# Kauzmann temperature for a hyperbolic excess heat capacity

## Problem

A liquid is cooled below its melting temperature $T_m$ without crystallising. Its heat capacity exceeds that of the crystal by $K/T$, where $K$ is a positive constant.

(a) Find the entropy of the liquid in excess of that of the crystal.

(b) Show that this excess entropy vanishes at a single temperature, the Kauzmann temperature $T_K$, and find it.

(c) Find the excess enthalpy and the excess Gibbs energy, and evaluate them at $T_K$.

(d) Express $T_K$ through an estimate of the excess heat capacity at the glass temperature $T_g$, and find the condition for $T_K<T_g$.

(e) Determine how $T_K$ depends on the size and on the form of the excess heat capacity.

(f) Evaluate the results for a model of undercooled Ge₂Sb₂Te₅.

## Premises and conventions

**P1. Fixed pressure and composition.** The pressure $p$ is constant, and the liquid and the crystal have the same fixed composition. The crystal melts congruently at $T_m$ with an enthalpy of fusion $\Delta H_m>0$. The same crystalline phase is the reference state at every temperature considered, and it undergoes no transition below $T_m$.

**P2. Metastable equilibrium.** Between a glass temperature $T_g<T_m$ and $T_m$ the liquid is in internal equilibrium and does not crystallise. Its enthalpy, entropy and Gibbs energy are therefore functions of state, and they join smoothly on to those of the stable liquid at $T_m$.

**P3. Hyperbolic excess heat capacity.** The isobaric heat capacities of the liquid and the crystal differ by

$$
\Delta C_p(T)=C_p^{\mathrm{liq}}(T)-C_p^{\mathrm{cr}}(T)=\frac{K}{T},\qquad K>0 . \tag{1}
$$

**P4. Continuation.** Below $T_g$, "the liquid" means the equilibrium branch continued by keeping Eq. (1) and the thermodynamic relations between heat capacity, enthalpy and entropy. It does not mean the glass.

Temperatures are absolute. An excess quantity is the value for the liquid minus the value for the crystal at the same $T$ and $p$:

$$
S_{\mathrm{ex}}=S^{\mathrm{liq}}-S^{\mathrm{cr}},\qquad
H_{\mathrm{ex}}=H^{\mathrm{liq}}-H^{\mathrm{cr}},\qquad
G_{\mathrm{ex}}=H_{\mathrm{ex}}-TS_{\mathrm{ex}} .
$$

Extensive quantities are given per mole of atoms. The constant $K$, a heat capacity multiplied by a temperature, then has the unit J/mol. The Kauzmann temperature is defined by $S_{\mathrm{ex}}(T_K)=0$.

## (a) The excess entropy

**Step 1. Relate entropy to heat capacity.** For a phase of fixed composition in internal equilibrium, the first and second laws give $dH=T\,dS+V\,dp$. At constant pressure the last term vanishes, so

$$
C_p=\left(\frac{\partial H}{\partial T}\right)_p=T\left(\frac{\partial S}{\partial T}\right)_p .
$$

This holds for the crystal by P1 and for the liquid by P2 and P4. Subtracting the relation for the crystal from that for the liquid gives

$$
\frac{dH_{\mathrm{ex}}}{dT}=\Delta C_p,\qquad
\frac{dS_{\mathrm{ex}}}{dT}=\frac{\Delta C_p}{T} . \tag{2}
$$

The separate heat capacities have dropped out, and their difference is all that is needed.

**Step 2. Fix the constant of integration.** At $T_m$ the two phases coexist. Since they have the same composition, their molar Gibbs energies are equal there, and $G_{\mathrm{ex}}(T_m)=0$. With $H_{\mathrm{ex}}(T_m)=\Delta H_m$, the entropy of fusion is

$$
\Delta S_m\equiv S_{\mathrm{ex}}(T_m)=\frac{\Delta H_m}{T_m}>0 . \tag{3}
$$

**Step 3. Integrate from $T$ to $T_m$.** The second of Eqs. (2) gives

$$
S_{\mathrm{ex}}(T)=\Delta S_m-\int_T^{T_m}\frac{\Delta C_p(T')}{T'}\,dT' . \tag{4}
$$

The integral is the amount by which the entropy lost by the liquid on cooling from $T_m$ to $T$ exceeds that lost by the crystal. With Eq. (1) it becomes

$$
\int_T^{T_m}\frac{K}{T'^2}\,dT'=\left[-\frac{K}{T'}\right]_T^{T_m}=K\left(\frac1T-\frac1{T_m}\right).
$$

Hence

$$
\boxed{S_{\mathrm{ex}}(T)=\Delta S_m-K\left(\frac1T-\frac1{T_m}\right)} \tag{5}
$$

At $T=T_m$ the bracket vanishes and Eq. (3) is recovered. For $T<T_m$ the bracket is positive, so the excess entropy is smaller than the entropy of fusion. As a function of $1/T$, the excess entropy is a straight line of slope $-K$.

## (b) The Kauzmann temperature

**Step 4. Show that there is one zero.** The function in Eq. (5) is continuous on $0<T\le T_m$, and its derivative $K/T^2$ is positive, so it is strictly increasing. It equals $\Delta S_m>0$ at $T_m$ and tends to $-\infty$ as $T\to0$. By the intermediate value theorem it has a zero between $0$ and $T_m$. A strictly increasing function cannot take the same value twice, so there is no second zero. The excess entropy is positive above this zero and negative below it.

**Step 5. Solve for the zero.** Setting $S_{\mathrm{ex}}(T_K)=0$ in Eq. (5) gives

$$
K\left(\frac1{T_K}-\frac1{T_m}\right)=\Delta S_m ,
$$

and division by $K$ yields

$$
\boxed{\frac1{T_K}=\frac1{T_m}+\frac{\Delta S_m}{K}} \tag{6}
$$

The last term has the unit of entropy divided by energy, which is an inverse temperature, as required.

**Step 6. Reduce the result to one parameter.** Equations (1) and (3) give $K=T_m\,\Delta C_p(T_m)$ and $\Delta H_m=T_m\,\Delta S_m$. Define the positive dimensionless ratio

$$
r=\frac{\Delta H_m}{K}=\frac{\Delta S_m}{\Delta C_p(T_m)} . \tag{7}
$$

Multiplying Eq. (6) by $T_m$ gives $T_m/T_K=1+r$, so

$$
T_K=\frac{T_m}{1+r}=T_m\,\frac{K}{K+\Delta H_m} . \tag{8}
$$

At fixed $T_m$ and $\Delta H_m$, the limit $K\to\infty$ gives $T_K\to T_m$: a large excess heat capacity uses up the entropy of fusion within a small undercooling. The limit $K\to0$ gives $T_K\to0$, with $T_K/K\to1/\Delta S_m$.

Because $r$ is a ratio of two molar quantities, $T_K$ does not depend on how the mole is counted. Referring both to a mole of Ge₂Sb₂Te₅ formula units, of nine atoms each, multiplies $\Delta H_m$ and $K$ by nine and leaves $r$ unchanged.

**Step 7. Rewrite the entropy in terms of $T_K$.** By Eq. (6), $\Delta S_m+K/T_m=K/T_K$. Substitution in Eq. (5) gives

$$
S_{\mathrm{ex}}(T)=K\left(\frac1{T_K}-\frac1T\right). \tag{9}
$$

Dividing Eq. (9) by its value at $T_m$ removes $K$ and gives the fraction of the entropy of fusion that remains at $T$:

$$
\frac{S_{\mathrm{ex}}(T)}{\Delta S_m}=\frac{T_m\,(T-T_K)}{T\,(T_m-T_K)} . \tag{10}
$$

## (c) Excess enthalpy and Gibbs energy

**Step 8. Integrate the enthalpy.** The first of Eqs. (2), with $H_{\mathrm{ex}}(T_m)=\Delta H_m$, gives

$$
H_{\mathrm{ex}}(T)=\Delta H_m-\int_T^{T_m}\frac{K}{T'}\,dT'=\Delta H_m-K\ln\frac{T_m}{T} . \tag{11}
$$

**Step 9. Form the Gibbs energy.** Equation (9) gives $TS_{\mathrm{ex}}=KT/T_K-K$. Subtracting this from Eq. (11),

$$
G_{\mathrm{ex}}(T)=\Delta H_m+K-\frac{KT}{T_K}-K\ln\frac{T_m}{T} .
$$

By Eq. (8), $\Delta H_m+K=KT_m/T_K$, and therefore

$$
G_{\mathrm{ex}}(T)=K\left[\frac{T_m-T}{T_K}-\ln\frac{T_m}{T}\right]. \tag{12}
$$

This vanishes at $T_m$, in agreement with Step 2. Crystallising one mole of atoms at constant $T$ and $p$ changes the Gibbs energy by $-G_{\mathrm{ex}}$, so $G_{\mathrm{ex}}$ is the driving force for crystallisation.

**Step 10. Locate the maximum of the driving force.** Differentiating Eq. (12) twice gives

$$
\frac{dG_{\mathrm{ex}}}{dT}=-\frac{K}{T_K}+\frac KT=-S_{\mathrm{ex}},\qquad
\frac{d^2G_{\mathrm{ex}}}{dT^2}=-\frac{K}{T^2}<0 . \tag{13}
$$

The first derivative vanishes at $T_K$ and the second is negative throughout. The driving force thus rises from zero on cooling below $T_m$ and reaches its maximum at the Kauzmann temperature.

**Step 11. Evaluate the maximum.** At $T_K$ the term $TS_{\mathrm{ex}}$ is zero, so the excess Gibbs energy equals the excess enthalpy. Inserting $T_m/T_K=1+r$ and $\Delta H_m=Kr$ in Eq. (11),

$$
G_{\mathrm{ex}}(T_K)=H_{\mathrm{ex}}(T_K)=K\left[r-\ln(1+r)\right]. \tag{14}
$$

The sign follows from

$$
\ln(1+r)=\int_0^r\frac{du}{1+u}<\int_0^r du=r\qquad(r>0). \tag{15}
$$

The value in Eq. (14) is therefore positive. At $T_K$ the continued liquid has the entropy of the crystal but a higher enthalpy and a higher Gibbs energy. Coexistence requires equal Gibbs energies, so $T_K$ is not a temperature at which the two phases coexist.

## (d) Use of an estimate at the glass temperature

**Step 12. Determine $K$.** Equation (1) contains one constant, so one value of the excess heat capacity fixes it. Let $\Delta C_g=\Delta C_p(T_g)$ be the estimated difference between the equilibrium liquid and the crystal at $T_g$. Then $K=T_g\,\Delta C_g$, and Eq. (8) becomes

$$
T_K=\frac{T_m\,T_g\,\Delta C_g}{T_g\,\Delta C_g+\Delta H_m} . \tag{16}
$$

**Step 13. Find the condition for $T_K<T_g$.** Putting $T=T_g$ and $K=T_g\,\Delta C_g$ in Eq. (5), and using Eq. (3),

$$
S_{\mathrm{ex}}(T_g)=\Delta S_m-\Delta C_g\left(1-\frac{T_g}{T_m}\right)
=\frac{\Delta H_m-\Delta C_g\,(T_m-T_g)}{T_m} . \tag{17}
$$

By Step 4, the statement $T_K<T_g$ is equivalent to $S_{\mathrm{ex}}(T_g)>0$. Since $T_m-T_g$ is positive, this is in turn equivalent to

$$
\Delta C_g<\frac{\Delta H_m}{T_m-T_g} . \tag{18}
$$

When Eq. (18) is satisfied, the liquid reaches its glass temperature with more entropy than the crystal. The zero of $S_{\mathrm{ex}}$ then lies on the continued branch of P4, and $T_K$ is an extrapolated temperature.

## (e) Dependence on the excess heat capacity

**Step 14. Change its size.** Hold $T_m$ and $\Delta H_m$ fixed. From Eq. (8), $\ln T_K=\ln T_m+\ln K-\ln(K+\Delta H_m)$, so

$$
\frac{\partial\ln T_K}{\partial\ln K}=1-\frac{K}{K+\Delta H_m}=\frac{r}{1+r} . \tag{19}
$$

This lies between 0 and 1: a larger excess heat capacity raises $T_K$, but less than in proportion. For a finite change, replace $K$ by $\lambda K$ with $\lambda>0$. The ratio $r$ becomes $r/\lambda$, and Eq. (8) gives

$$
T_K(\lambda)=\frac{\lambda\,T_m}{\lambda+r},\qquad
\frac{T_K(\lambda)-T_K}{T_K}=\frac{r}{\lambda+r}\,(\lambda-1). \tag{20}
$$

As $r/(\lambda+r)<1$, a relative error in the estimate of $K$ produces a relative error in $T_K$ of the same sign and of smaller magnitude.

**Step 15. Change its form.** To isolate the effect of the factor $1/T$, replace Eq. (1) by a difference that stays at its melting-point value $\Delta C_p(T_m)$. Equation (4) then gives

$$
S_{\mathrm{ex}}^{\mathrm{const}}(T)=\Delta S_m-\Delta C_p(T_m)\ln\frac{T_m}{T} .
$$

By Eq. (7) this vanishes where $\ln(T_m/T)=r$, that is, at

$$
T_K^{\mathrm{const}}=T_m\,e^{-r} . \tag{21}
$$

Equation (15) implies $e^r>1+r$, so $T_K^{\mathrm{const}}<T_K$. The hyperbolic difference grows on cooling and removes the entropy of fusion over a shorter temperature interval than the constant one.

## (f) Numerical illustration: a model of undercooled Ge₂Sb₂Te₅

Represent the undercooled alloy by a model chalcogenide that obeys P1 to P4. All four parameters below are assumed round values, so the results belong to the model and are not measured properties of Ge₂Sb₂Te₅.

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ | 900 K |
| Enthalpy of fusion $\Delta H_m$, per mole of atoms | 12 kJ/mol |
| Glass temperature $T_g$ | 420 K |
| Estimated excess heat capacity $\Delta C_g$ | 20 J/(mol K) |

**Constants.** Equation (3) gives the entropy of fusion, $\Delta S_m$ = 13.33 J/(mol K). Step 12 gives $K=T_g\,\Delta C_g$ = 8.40 kJ/mol. The excess heat capacity at the melting point is then $K/T_m$ = 9.33 J/(mol K), and Eq. (7) gives $r$ = 1.429.

**Kauzmann temperature.** The two terms of Eq. (6) are $1/T_m$ = 0.001111 K⁻¹ and $\Delta S_m/K$ = 0.001587 K⁻¹. Their sum is 0.002698 K⁻¹, and its reciprocal is

**$T_K$ = 371 K**, or $T_K/T_m$ = 0.412.

**Position relative to the glass temperature.** The right-hand side of Eq. (18) is 25 J/(mol K), which exceeds the assumed $\Delta C_g$. Accordingly $T_K$ lies below $T_g$, by 49 K. By Eq. (17) the liquid reaches $T_g$ with an excess entropy of 2.67 J/(mol K), which is 20% of the entropy of fusion.

**Excess functions.** Equations (1), (5), (11) and (12) give the following values. The last row lies on the continued branch.

| $T$ (K) | $\Delta C_p$ (J/(mol K)) | $S_{\mathrm{ex}}$ (J/(mol K)) | $H_{\mathrm{ex}}$ (kJ/mol) | $G_{\mathrm{ex}}$ (kJ/mol) |
|---|---|---|---|---|
| 900 ($T_m$) | 9.33 | 13.33 | 12.00 | 0 |
| 750 | 11.20 | 11.47 | 10.47 | 1.87 |
| 600 | 14.00 | 8.67 | 8.59 | 3.39 |
| 420 ($T_g$) | 20.00 | 2.67 | 5.60 | 4.48 |
| 371 ($T_K$) | 22.67 | 0 | 4.55 | 4.55 |

The driving force increases down the table, as Eq. (13) requires. In the last row it equals the excess enthalpy, in agreement with Eq. (14): where the excess entropy has vanished, 38% of the enthalpy of fusion remains.

**Effect of the estimate.** An excess heat capacity held at its melting-point value would put the zero of the entropy at the lower temperature of 216 K, by Eq. (21). For the hyperbolic law, the logarithmic sensitivity of Eq. (19) is 0.588. With an assumed uncertainty of ±20% in $\Delta C_g$, and hence in $K$, Eq. (20) places the Kauzmann temperature of the model between 323 K and 411 K. This whole interval, which contains the central result $T_K$ = 371 K, lies below the assumed glass temperature.

The excess entropy is plotted against temperature at fixed $T_m$ = 900 K and $\Delta H_m$ = 12 kJ/mol, for the hyperbolic law with $K$ = 8.40 kJ/mol and with $K$ lower and higher by 20%, and for an excess heat capacity held at 9.33 J/(mol K). All four curves start from $\Delta S_m$ at the melting point and cross zero below $T_g$, on the continued branch. The central hyperbolic curve leaves $T_m$ with the same slope as the curve for constant $\Delta C_p$, but falls more steeply on cooling and reaches zero at 371 K instead of 216 K.

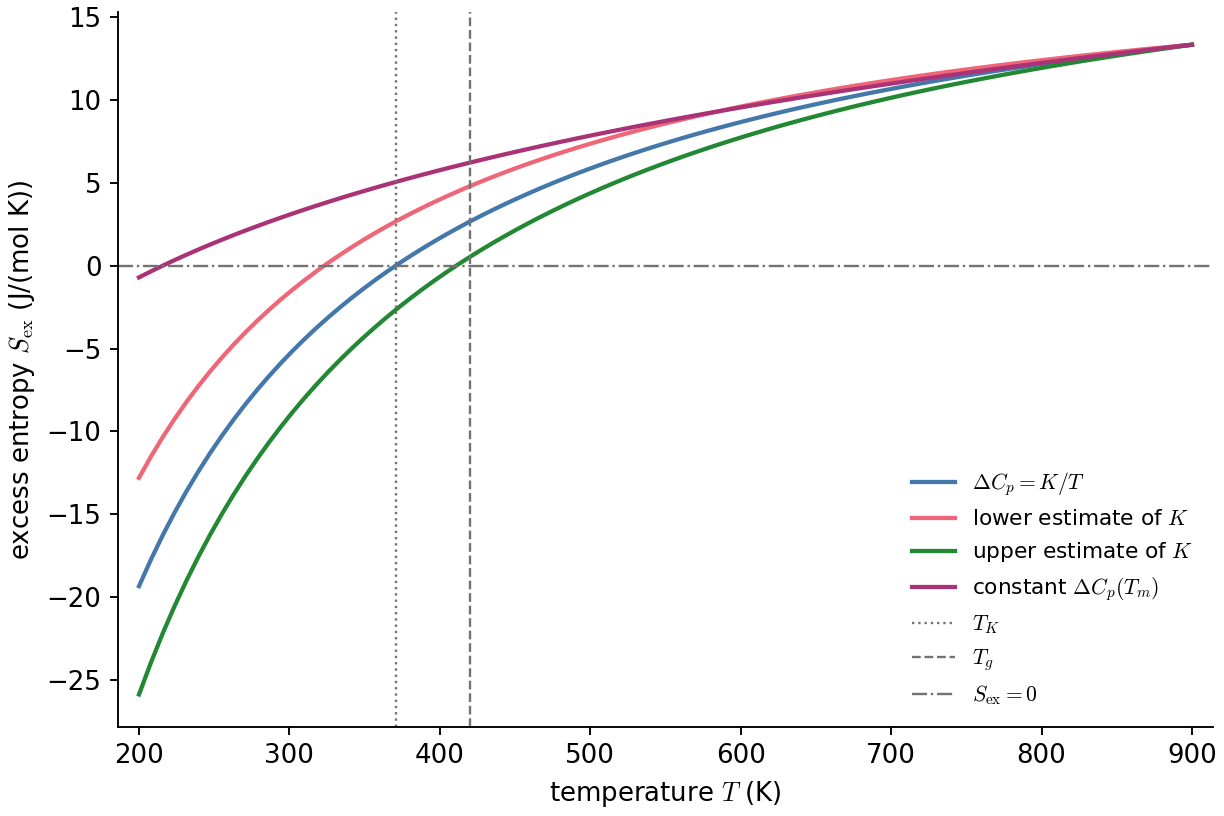

